# Front-end noise from two bit slots: Personick integrals and optimum transistors

A receiver for 40 Gb/s has a photodiode, a transistor and an equaliser. Two bit slots and two noise modes suffice to derive how its noise depends on bit rate and transistor size. Adding modes then turns the two numerical constants of this model into the Personick integrals.

## 1. Premises and conventions

- The bit rate is $B$ and a slot lasts $\tau=1/B$. Spectral densities are one-sided, in frequency $f\ge 0$.
- The input is NRZ: a "one" is a rectangular current pulse of duration $\tau$.
- Noise is referred to the input. The equaliser is scaled so that a current pulse of height 1 gives an output pulse of peak 1.
- The input node has total capacitance $C_T$ and admittance of magnitude $2\pi f C_T$. Conductances at the node are left out of this admittance.
- A white noise current of density $S_0$ enters the node. An independent white noise voltage of density $S_e$ acts at the control electrode of the transistor.

A current $i$ produces a control voltage of magnitude $i/(2\pi f C_T)$. A noise voltage $e$ therefore acts like an input current of magnitude $2\pi f C_T\,e$, and the total input density is

$$S(f)=S_0+(2\pi f C_T)^2S_e .$$

## 2. The smallest model: a ring of two slots

Let everything repeat after $2\tau$. One slot holds a "one", the other a "zero". The allowed frequencies are $0, B/2, B,\dots$, and the equaliser passes the first two.

**Pause and predict.** The output pulse is even in time and contains a constant and one cosine. It must equal 1 at $t=0$ and 0 at $t=\tau$. What is it?

**Answer.** The two conditions fix both coefficients:

$$p(t)=\tfrac12+\tfrac12\cos(\pi t/\tau).$$

The rectangular input has mean $\tfrac12$. Its cosine amplitude at $f=B/2$ is

$$\int_{-1/2}^{1/2}\cos(\pi x)\,dx=\frac{2}{\pi}.$$

Dividing output by input amplitudes gives the equaliser:

$$H(0)=1,\qquad H(B/2)=\frac{1/2}{2/\pi}=\frac{\pi}{4}.$$

Now put noise on the same ring. The frequency spacing is $\Delta f=B/2$. Each nonzero frequency carries variance $S(f)\,\Delta f$. The constant mode carries $S(0)\,\Delta f/2$, because half of its frequency cell lies at $f>0$. The modes are uncorrelated, so their variances add.

**Pause and predict.** Which mode carries the noise of the voltage source?

**Answer.** The cosine-and-sine mode at $B/2$ carries all of it, since the factor $f^2$ removes the constant mode. The sum is

$$\langle i^2\rangle_2=\frac B4S_0+\frac B2\left(\frac\pi4\right)^2\left[S_0+(\pi B C_T)^2S_e\right].$$

Collecting terms,

$$\boxed{\langle i^2\rangle_2=S_0J_2B+(2\pi C_T)^2S_eJ_3B^3}$$

$$J_2=\frac14+\frac{\pi^2}{32},\qquad J_3=\frac{\pi^2}{128}.$$

Their values are $J_2=$ 0.5584 and $J_3=$ 0.0771. The white current gives a variance proportional to $B$, while the voltage source gives one proportional to $B^3$. The two extra powers come from the squared capacitive admittance.

## 3. From two slots to the general statement

Take a ring of $M$ slots with one "one". Its frequencies are $f=yB$ with $y=k/M$. The rectangular input has cosine amplitudes $(2/M)\sin(\pi y)/(\pi y)$.

Choose a raised-cosine output spectrum with full roll-off, so that the output amplitudes are $(2/M)\cos^2(\pi y/2)$ for $y<1$ and zero beyond. Their ratio is

$$H(y)=\frac{\pi y\cos^2(\pi y/2)}{\sin(\pi y)}=\frac{\pi y}{2}\cot\frac{\pi y}{2}.$$

At $y=\tfrac12$ this returns $\pi/4$, as in the two-slot ring. With spacing $B/M$, the same addition of variances gives

$$J_2^{(M)}=\frac1M\left[\frac12+\sum_{k=1}^{M-1}H^2\!\left(\frac kM\right)\right],\qquad
J_3^{(M)}=\frac1M\sum_{k=1}^{M-1}\frac{k^2}{M^2}H^2\!\left(\frac kM\right).$$

**Pause and predict.** What do these sums become as $M\to\infty$?

**Answer.** With the limiting values $H(0)=1$ and $H(1)=0$, the function $H$ is continuous on $0\le y\le1$. The sums therefore tend to the integrals

$$I_2=\int_0^1H^2\,dy,\qquad I_3=\int_0^1y^2H^2\,dy.$$

For noise with a continuous spectrum, the general statement is thus

$$\boxed{\langle i^2\rangle=S_0I_2B+(2\pi C_T)^2S_eI_3B^3}.$$

### Closed forms

Set $u=\pi y/2$ and write $\cot^2u=\csc^2u-1$. Integration by parts gives

$$I_2=\frac2\pi\left(2K_1-\frac{\pi^3}{24}\right),\qquad
I_3=\frac8{\pi^3}\left(4K_3-\frac{\pi^5}{160}\right),$$

where $K_n=\int_0^{\pi/2}u^n\cot u\,du$. A second integration by parts turns these into

$$K_1=-\int_0^{\pi/2}\ln\sin u\,du,\qquad K_3=-3\int_0^{\pi/2}u^2\ln\sin u\,du.$$

Insert the Fourier series $\ln\sin u=-\ln2-\sum_{k\ge1}\cos(2ku)/k$, valid for $0<u<\pi$. The integrals needed are

$$\int_0^{\pi/2}\cos(2ku)\,du=0,\qquad
\int_0^{\pi/2}u^2\cos(2ku)\,du=\frac{\pi(-1)^k}{4k^2}.$$

With $\sum_{k\ge1}(-1)^k/k^3=-\tfrac34\zeta(3)$, they yield

$$K_1=\frac\pi2\ln2,\qquad K_3=\frac{\pi^3}{8}\ln2-\frac{9\pi}{16}\zeta(3).$$

Hence

$$I_2=2\ln2-\frac{\pi^2}{12},\qquad I_3=4\ln2-\frac{18\,\zeta(3)}{\pi^2}-\frac{\pi^2}{20}.$$

| Model | Current constant | Voltage constant |
|---|---:|---:|
| Ring, $M=2$ | 0.55843 | 0.07711 |
| Ring, $M=4$ | 0.56345 | 0.08608 |
| Ring, $M=8$ | 0.56380 | 0.08677 |
| Integrals $I_2$, $I_3$ | 0.56383 | 0.08682 |

The two-slot constants are 99.0 % of $I_2$ and 88.8 % of $I_3$. The powers of $B$, $C_T$, $S_0$ and $S_e$ are the same in every row.

## 4. The best HEMT width

Let $C$ be the capacitance of the photodiode and wiring. The transistor adds $C_{gs}$, so $C_T=C+C_{gs}$. Gate-drain capacitance, gate leakage and induced gate noise are left out.

Take a channel noise current of density $4k_BT\Gamma g_m$, where $\Gamma$ is the channel noise factor. Dividing by $g_m^2$ refers it to the gate:

$$S_e=\frac{4k_BT\Gamma}{g_m},\qquad g_m=2\pi f_TC_{gs}.$$

The second relation defines $f_T$ here. Vary the gate width so that $C_{gs}$ and $g_m$ grow together, with $f_T$, $\Gamma$, $C$ and $S_0$ fixed. The voltage term becomes

$$\langle i^2\rangle_e=\frac{8\pi k_BT\Gamma I_3B^3}{f_T}\,\frac{(C+C_{gs})^2}{C_{gs}}.$$

**Pause and predict.** A wider transistor has less voltage noise but more capacitance. Where do the two effects balance?

**Answer.** With $r=C_{gs}/C$, the width-dependent factor is

$$C\,\frac{(1+r)^2}{r}=C\left(r+2+\frac1r\right).$$

Its derivative vanishes at $r=1$, where the factor reaches its minimum $4C$. Therefore

$$\boxed{C_{gs}=C,\qquad \langle i^2\rangle_{e,\min}=\frac{32\pi k_BT\Gamma C I_3B^3}{f_T}}.$$

The two-slot ring gives the same optimum width, with $J_3$ in place of $I_3$.

**Pause and predict.** Which costs more, half the optimum width or twice that width?

**Answer.** They cost the same, because $r+2+1/r$ is unchanged when $r$ becomes $1/r$. Either choice multiplies the voltage-noise variance by $9/8$.

### Numbers for a model InP HEMT front end

The temperature is 300 K. The assumed model parameters are $C=$ 50 fF, $f_T=$ 200 GHz, $\Gamma=$ 1 and $S_0=$ 36 pA²/Hz. The optimum then has $C_{gs}=$ 50 fF and $g_m=$ 62.8 mA/V.

| Quantity | Two-slot ring | Continuous spectrum |
|---|---:|---:|
| White-current variance (A²) | 8.04 × 10⁻¹³ | 8.12 × 10⁻¹³ |
| Minimum HEMT variance (A²) | 5.14 × 10⁻¹³ | 5.78 × 10⁻¹³ |
| Total rms current (µA) | 1.15 | 1.18 |

The total adds the variances before taking the square root.

How much noise does a HEMT of the wrong width add? The plot shows the two variances and their total for the continuous spectrum against $r=C_{gs}/C$, with $B=$ 40 Gb/s, $T=$ 300 K, $C=$ 50 fF, $f_T=$ 200 GHz, $\Gamma=$ 1 and $S_0=$ 36 pA²/Hz held fixed. The total has a shallow minimum at $r=1$, where the white current contributes more than the HEMT; far from this width on either side, the HEMT voltage noise is the larger term.

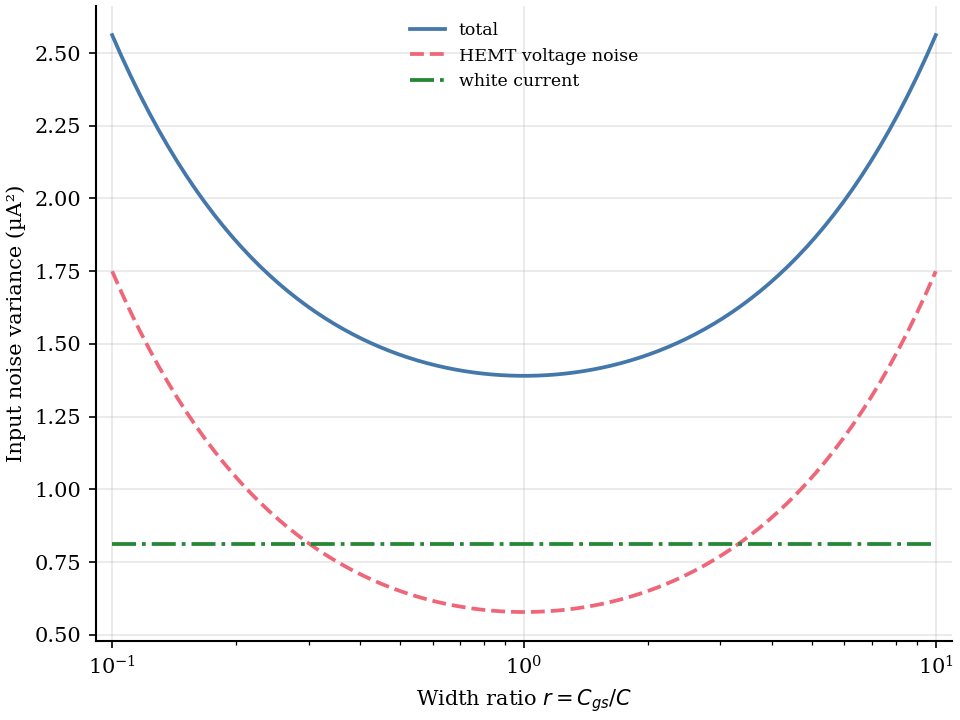

## 5. The best bipolar bias

Replace the HEMT by a bipolar transistor without base resistance. Its collector current is $I_C$, its current gain is $\beta$, and $g_m=qI_C/(k_BT)$. Take independent shot noise in the base and collector currents, and let base shot noise be the only contribution to $S_0$. Then

$$S_0=\frac{2qI_C}{\beta},\qquad
S_e=\frac{2qI_C}{g_m^2}=\frac{2(k_BT)^2}{qI_C}.$$

Hold $C_T$ and $\beta$ fixed while the bias varies. This premise excludes a diffusion capacitance that changes with $I_C$.

**Pause and predict.** One noise term grows as $I_C$ and the other falls as $1/I_C$. How do they compare at the minimum?

**Answer.** For $aI_C+b/I_C$ with positive $a$ and $b$, the derivative vanishes when the two terms are equal. The minimum is $2\sqrt{ab}$. Substitution gives

$$I_{C,\mathrm{opt}}=\frac{2\pi C_TBk_BT}{q}\sqrt{\frac{\beta I_3}{I_2}},$$

$$\boxed{\langle i^2\rangle_{\min}=8\pi k_BT C_TB^2\sqrt{\frac{I_2I_3}{\beta}}}.$$

For an assumed $\beta=$ 100 and an assumed fixed $C_T=$ 100 fF, the optimum current is 2.55 mA. The minimum variance is 3.69 × 10⁻¹³ A². The two-slot ring, with $J_2$ and $J_3$, gives 3.46 × 10⁻¹³ A².

## 6. Check your understanding

**Problem.** Double the bit rate and keep all other model parameters fixed, except that the bipolar bias is optimised again. By what factor does each variance grow?

**Solution.** The white-current variance doubles. The minimum HEMT variance grows by $2^3=8$, and the minimum bipolar variance by $2^2=4$. The bipolar exponent is the average of 1 and 3, because its minimum contains the square root of the product of both terms.

For the HEMT example, the total variance grows by a factor of 4.50. This factor lies between 2 and 8 because the total contains both the white-current term and the voltage term.